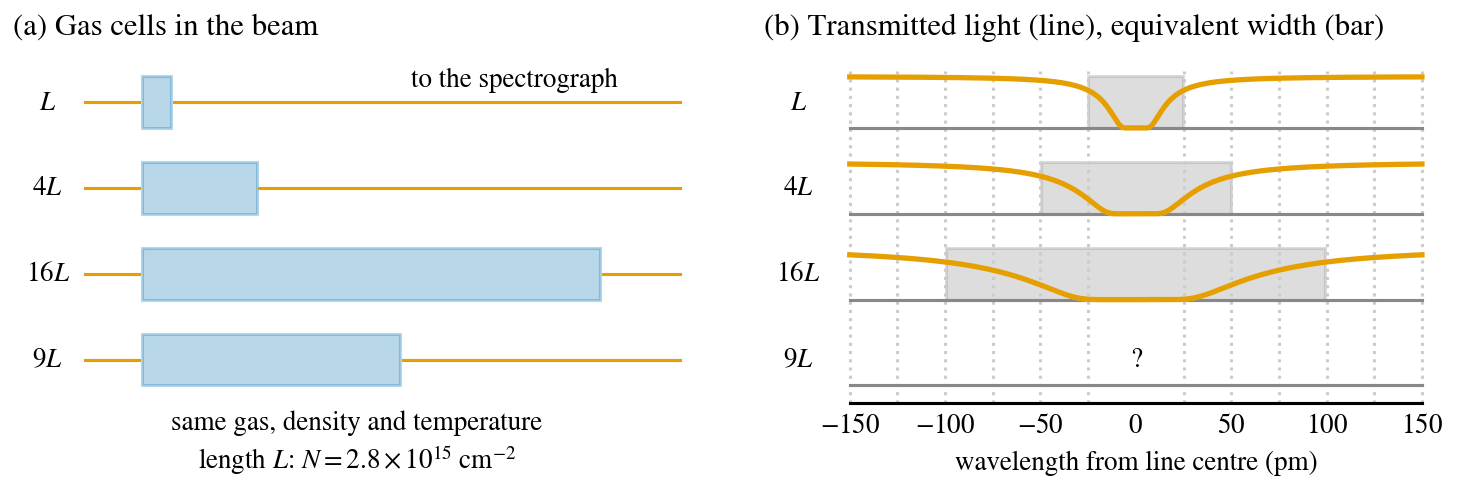

These spectra are computed for a model absorption line at 500 nm. Each grey bar is as tall as the full light and has the same area as the light removed by the whole line. Its width is the equivalent width $W$.

Let $\delta$ be the distance from line centre and $\ell$ the cell length. With brief collisions, the optical depth in the line's wings is $K\ell/\delta^2$, where $K$ is constant for this gas. Nearer the centre this form fails, but there the line is black anyway. So

$$W\simeq\int_{-\infty}^{\infty}\left(1-e^{-K\ell/\delta^2}\right)d\delta .$$

Put $\delta=u\sqrt{K\ell}$:

$$W\simeq\sqrt{K\ell}\int_{-\infty}^{\infty}\left(1-e^{-1/u^2}\right)du=2\sqrt{\pi K\ell}.$$

**Test 1.** Fourfold length should double $W$. Compare the bars for $L$, $4L$ and $16L$, using the dotted lines.

**Test 2.** A bar ends at $\delta=W/2=\sqrt{\pi K\ell}$. The optical depth there is $1/\pi$, whatever the length, so the transmitted fraction is $e^{-1/\pi}\approx0.73$. Follow the orange curves to the bar edges: all three cross at this same height.

**Your turn.** Draw the bar for $9L$. Its edges should fall on dotted lines. Then mark the two points on those edges through which the missing curve must pass.